\textbf{Student:} I have $M$ temperature fields of a cold plate, one for each water flow rate, and I want to represent them all with $r$ basis fields. Proper orthogonal decomposition claims to find the best basis and to state its error. Best in what sense?

\textbf{Lecturer:} Let each field be a real vector of $N$ cell temperatures. Subtract a fixed reference, here the water inlet temperature, and call the results the snapshots $\theta_1,\dots,\theta_M$, not all zero. Choose an inner product
\begin{equation}
\langle u,v\rangle=u^{\mathsf T}Wv,\qquad \|u\|^2=\langle u,u\rangle ,
\end{equation}
with $W$ real, symmetric and positive definite. For an $r$-dimensional subspace $S$ with orthonormal basis $\psi_1,\dots,\psi_r$, define the projection $P$ and the summed squared error $E$ by
\begin{equation}\label{eq:error}
Pu=\sum_{j=1}^{r}\langle\psi_j,u\rangle\,\psi_j,\qquad
E(S)=\sum_{m=1}^{M}\|\theta_m-P\theta_m\|^2 .
\end{equation}
The best subspace is the one with the smallest $E$.

\textbf{Student:} Why project? Another element of $S$ might fit a snapshot better.

\textbf{Lecturer:} The residual $u-Pu$ is orthogonal to each $\psi_j$, hence to all of $S$. For any $s$ in $S$ the vector $Pu-s$ also lies in $S$, so Pythagoras' theorem gives
\begin{equation}\label{eq:pyth}
\|u-s\|^2=\|u-Pu\|^2+\|Pu-s\|^2 .
\end{equation}
The right side is smallest at $s=Pu$. Setting $s=0$ gives a second fact that we need: $\|u-Pu\|^2=\|u\|^2-\|Pu\|^2$.

\textbf{Student:} But if I change $W$, I change what counts as an error.

\textbf{Lecturer:} You do, and the optimum we derive belongs to the chosen $W$. If $W$ is diagonal and holds each cell's fraction of the total volume, $\|u\|$ is the root-mean-square value of $u$ over the plate. Use that same chosen inner product to build the $M\times M$ correlation matrix,
\begin{equation}
C_{mn}=\langle\theta_m,\theta_n\rangle ,
\end{equation}
with no factor $1/M$. It is symmetric, and it is positive semidefinite because $z^{\mathsf T}Cz=\|\sum_m z_m\theta_m\|^2\ge0$ for any real $z$. By the spectral theorem it has eigenvalues $\lambda_1\ge\dots\ge\lambda_M\ge0$ and real orthonormal eigenvectors $v_k$. Write $v_{mk}$ for component $m$ of $v_k$. These components form an orthogonal matrix, so
\begin{equation}\label{eq:orth}
Cv_k=\lambda_kv_k,\qquad
\sum_{m=1}^{M}v_{mk}v_{ml}=\delta_{kl},\qquad
\sum_{k=1}^{M}v_{mk}v_{nk}=\delta_{mn}.
\end{equation}

\textbf{Student:} Those eigenvectors have one component per flow rate. They are not temperature fields.

\textbf{Lecturer:} They are the coefficients from which we make fields. Put $y_k=\sum_m v_{mk}\theta_m$. Then
\begin{equation}
\langle y_k,y_l\rangle=v_k^{\mathsf T}Cv_l=\lambda_k\delta_{kl}.
\end{equation}
Let $d$ be the number of positive eigenvalues. For $k>d$ the field $y_k$ has zero norm and vanishes. The others, once normalized, are the orthonormal correlation modes
\begin{equation}\label{eq:modes}
\phi_k=\frac{1}{\sqrt{\lambda_k}}\sum_{m=1}^{M}v_{mk}\theta_m,\qquad k=1,\dots,d .
\end{equation}
The last relation in \eqref{eq:orth} inverts the definition of $y_k$ to $\theta_m=\sum_k v_{mk}y_k$, that is,
\begin{equation}\label{eq:expand}
\theta_m=\sum_{k=1}^{d}\sqrt{\lambda_k}\,v_{mk}\,\phi_k .
\end{equation}
Modes and snapshots therefore span the same $d$-dimensional space. Any subspace containing that space has zero error, so we take $1\le r\le d$ from here on, and we set $\lambda_k=0$ for every $k>d$.

\textbf{Student:} You correlated snapshots with one another. Would I get different modes by correlating positions in the plate?

\textbf{Lecturer:} The spatial correlation operator is $Ru=\sum_m\langle\theta_m,u\rangle\theta_m$. Insert \eqref{eq:expand} twice and do the sum over $m$ with \eqref{eq:orth}:
\begin{equation}
Ru=\sum_{k=1}^{d}\lambda_k\langle\phi_k,u\rangle\,\phi_k .
\end{equation}
Thus $R\phi_k=\lambda_k\phi_k$, and $R$ annihilates any field orthogonal to all the modes. Both routes give the same positive eigenvalues and the same modes.

\textbf{Student:} Comparing subspaces made of those modes will not convince me. My subspace might mix them, or point partly outside their span.

\textbf{Lecturer:} Then keep $S$ arbitrary. Since $P$ is linear, \eqref{eq:expand} gives
\begin{equation}\label{eq:resid}
\theta_m-P\theta_m=\sum_{k=1}^{d}\sqrt{\lambda_k}\,v_{mk}\,(\phi_k-P\phi_k).
\end{equation}
Take the squared norm and sum over the snapshots:
\begin{equation}
E(S)=\sum_{k,l=1}^{d}\sqrt{\lambda_k\lambda_l}
\left(\sum_{m=1}^{M}v_{mk}v_{ml}\right)
\langle\phi_k-P\phi_k,\phi_l-P\phi_l\rangle .
\end{equation}
The sum in parentheses is $\delta_{kl}$, which removes the cross terms. By \eqref{eq:pyth}, $\|\phi_k-P\phi_k\|^2=1-\|P\phi_k\|^2$, so
\begin{equation}\label{eq:weights}
E(S)=\sum_{k=1}^{d}\lambda_k(1-a_k),\qquad a_k=\|P\phi_k\|^2 .
\end{equation}
Your subspace enters through the $d$ numbers $a_k$. Both $a_k$ and $1-a_k$ are squared norms, so $0\le a_k\le1$. Their sum is bounded as well:
\begin{equation}\label{eq:budget}
\sum_{k=1}^{d}a_k=\sum_{j=1}^{r}\sum_{k=1}^{d}\langle\psi_j,\phi_k\rangle^2
\le\sum_{j=1}^{r}\|\psi_j\|^2=r .
\end{equation}
This is Bessel's inequality for the orthonormal set $\phi_k$, applied to each $\psi_j$. It holds whether or not $\psi_j$ lies in the span of the modes.

\textbf{Student:} So I have at most $r$ to distribute, and you will tell me to spend it on the largest eigenvalues. Prove that no compromise does better.

\textbf{Lecturer:} Subtract the eigenvalues beyond the first $r$ from \eqref{eq:weights}:
\begin{equation}
E(S)-\sum_{k=r+1}^{d}\lambda_k
=\sum_{k=1}^{r}\lambda_k(1-a_k)-\sum_{k=r+1}^{d}\lambda_ka_k .
\end{equation}
On the right, write each $\lambda_k$ as $(\lambda_k-\lambda_r)+\lambda_r$ and collect the terms that carry the separate $\lambda_r$:
\begin{equation}\label{eq:gap}
\begin{split}
E(S)-\sum_{k=r+1}^{d}\lambda_k
={}&\sum_{k=1}^{r}(\lambda_k-\lambda_r)(1-a_k)
+\sum_{k=r+1}^{d}(\lambda_r-\lambda_k)\,a_k\\
&+\lambda_r\left(r-\sum_{k=1}^{d}a_k\right).
\end{split}
\end{equation}
The first two sums are nonnegative because the eigenvalues are ordered and $0\le a_k\le1$. The last term is nonnegative by \eqref{eq:budget}. Hence no subspace of dimension $r$ has an error below the sum of the discarded eigenvalues.

Now choose $S_r=\operatorname{span}(\phi_1,\dots,\phi_r)$. It has $a_k=1$ for $k\le r$ and $a_k=0$ for $k>r$, so all three terms vanish and the bound is attained:
\begin{equation}\label{eq:result}
\boxed{\;\min_{\dim S=r}\;\sum_{m=1}^{M}\|\theta_m-P\theta_m\|^2
=E(S_r)=\sum_{k=r+1}^{M}\lambda_k\;}
\end{equation}
The premises were a finite set of snapshots, a linear subspace, and one inner product shared by the error, the projection and the correlation matrix. We used no heat equation, so the fields may depend nonlinearly on the flow rate. If you define $C$ with a factor $1/M$, every eigenvalue is divided by $M$, and the discarded sum becomes the mean squared error per snapshot.

\textbf{Student:} You have found one minimizer. Could there be another?

\textbf{Lecturer:} Not if $\lambda_r>\lambda_{r+1}$. Any minimizer makes all three terms of \eqref{eq:gap} vanish. The second then forces $a_k=0$ for $k>r$, and the third, since $\lambda_r>0$, forces $\sum_k a_k=r$. Together they require $a_1=\dots=a_r=1$, so the first $r$ modes lie in $S$, and $S=S_r$.

If instead $\lambda_r=\lambda_{r+1}$, replace $\phi_r$ by $\phi_r\cos\gamma+\phi_{r+1}\sin\gamma$ for any angle $\gamma$. Then $a_r=\cos^2\gamma$ and $a_{r+1}=\sin^2\gamma$, and \eqref{eq:weights} is unchanged. The subspace is then not unique, although the minimum value is.

\textbf{Student:} A sum does not tell me how badly any one flow rate is represented.

\textbf{Lecturer:} Let $P_r$ project onto $S_r$. In \eqref{eq:resid} the first $r$ terms drop out and the remaining ones are orthogonal, so
\begin{equation}\label{eq:single}
\|\theta_m-P_r\theta_m\|^2=\sum_{k=r+1}^{d}\lambda_kv_{mk}^2\le\lambda_{r+1},
\end{equation}
where the inequality uses the ordering and $\sum_{k=1}^{M}v_{mk}^2=1$. The first discarded eigenvalue bounds the squared error of each snapshot.

\textbf{Student:} Does that cover a field I have not sampled, or the output of a reduced solver that works in $S_r$?

\textbf{Lecturer:} Neither follows. A new field orthogonal to all the snapshots projects to zero, so its error equals its whole norm, however small the discarded eigenvalues are. A reduced solver returns some element of $S_r$ for each sampled flow rate. By \eqref{eq:pyth}, its summed squared error is at least the value in \eqref{eq:result}.

\textbf{Student:} Then show me the equality on a plate, with the two sides computed separately.

\textbf{Lecturer:} Take a steady model of a water-cooled copper plate. Its dimensions and properties are assumed round values, so the results are the model's. Assume length $L=60$ mm, width $b=30$ mm, thickness $t=3$ mm, conductivity $\kappa=400$ W/(m K) and water specific heat $c=4200$ J/(kg K). At mass flow rate $f$, assume the heat transfer coefficient $h=h_0\sqrt{f/f_0}$ on one face, with assumed values $h_0=10000$ W/(m$^2$ K) and $f_0=10$ g/s.

Divide the plate along the flow into $N=12$ equal cells of length $\Delta x=L/N$, each with a uniform temperature rise $T_i$. A chip delivers $120$ W, shared equally among cells 4, 5 and 6 counted from the inlet. The other inputs $q_i$ are zero, and all heat leaves through the water. Let the water's temperature rise $w$ obey $fc\,dw/dx=hb\,(T_i-w)$ along cell $i$. Integrating across the cell gives its outlet value,
\begin{equation}
w_i=w_{i-1}+\varepsilon\,(T_i-w_{i-1}),\qquad
\varepsilon=1-\exp\left(-\frac{hb\,\Delta x}{fc}\right),\qquad w_0=0 .
\end{equation}
With conduction between adjacent cells, the energy balance of cell $i$ is
\begin{equation}
\frac{\kappa bt}{\Delta x}\sum_{j\ \mathrm{adjacent\ to}\ i}(T_i-T_j)+fc\,(w_i-w_{i-1})=q_i .
\end{equation}
Solve these linear equations at $f=2$, $5$, $10$, $20$ and $50$ g/s to obtain $M=5$ snapshots $(T_1,\dots,T_N)^{\mathsf T}$. For equal cells the volume-weighted inner product has $W=I/N$, with $I$ the identity matrix. The root-mean-square rise is $24.2$ K at the lowest flow rate and $4.23$ K at the highest. The eigenvalues of $C$ are

\begin{center}
\begin{tabular}{cc}
$k$ & $\lambda_k$ (K$^2$)\\
\hline
1 & $909.7$\\
2 & $11.37$\\
3 & $0.05502$\\
4 & $1.663 \times 10^{-4}$\\
5 & $1.3 \times 10^{-7}$
\end{tabular}
\end{center}

Now form the modes \eqref{eq:modes}, project each snapshot, and add up the squared residuals cell by cell as in \eqref{eq:error}. Set those totals beside the sums of discarded eigenvalues:

\begin{center}
\begin{tabular}{ccc}
$r$ & $E(S_r)$ from residuals (K$^2$) & $\sum_{k>r}\lambda_k$ (K$^2$)\\
\hline
1 & $11.43$ & $11.43$\\
2 & $0.05519$ & $0.05519$\\
3 & $1.664 \times 10^{-4}$ & $1.664 \times 10^{-4}$
\end{tabular}
\end{center}

\textbf{Student:} They agree. But for $r=2$ I could skip the eigenproblem and use the span of the fields at the lowest and highest flow rates.

\textbf{Lecturer:} That subspace gives $E=0.196$ K$^2$, larger than the minimum by a factor of $3.56$. With the two leading modes, the root-mean-square error over all cells and all five flow rates is $\sqrt{E(S_2)/M}=0.105$ K. By \eqref{eq:single}, no single snapshot has a root-mean-square error above $\sqrt{\lambda_3}=0.235$ K. Finally, with $W=I/N$ the squared error in one cell is at most $N$ times the squared norm of the residual, so no cell in any of the five snapshots is in error by more than $\sqrt{N\lambda_3}=0.813$ K.

To see the minimum \eqref{eq:result} on this plate, keep $r=2$ and replace one leading mode $\phi_k$ by $\phi_k\cos\gamma+\phi_3\sin\gamma$ while holding the other fixed, so that \eqref{eq:weights} gives $E=E(S_2)+(\lambda_k-\lambda_3)\sin^2\gamma$, plotted on logarithmic axes for $k=1$ and $k=2$. Both curves approach the sum of the discarded eigenvalues, $0.05519$ K$^2$, from above as the tilt shrinks. The first mode is much the more sensitive: the error reaches that of your two extreme snapshots at a tilt of $0.71$ degrees for $\phi_1$, against $6.4$ degrees for $\phi_2$.

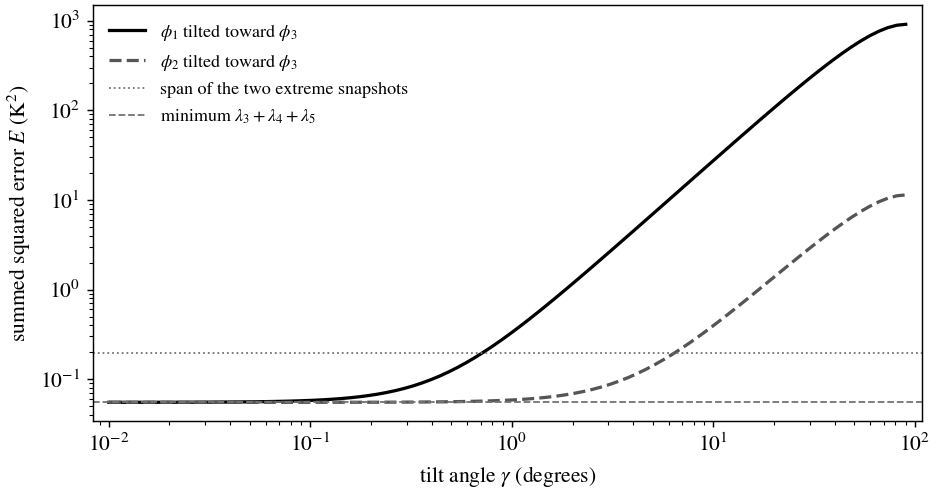

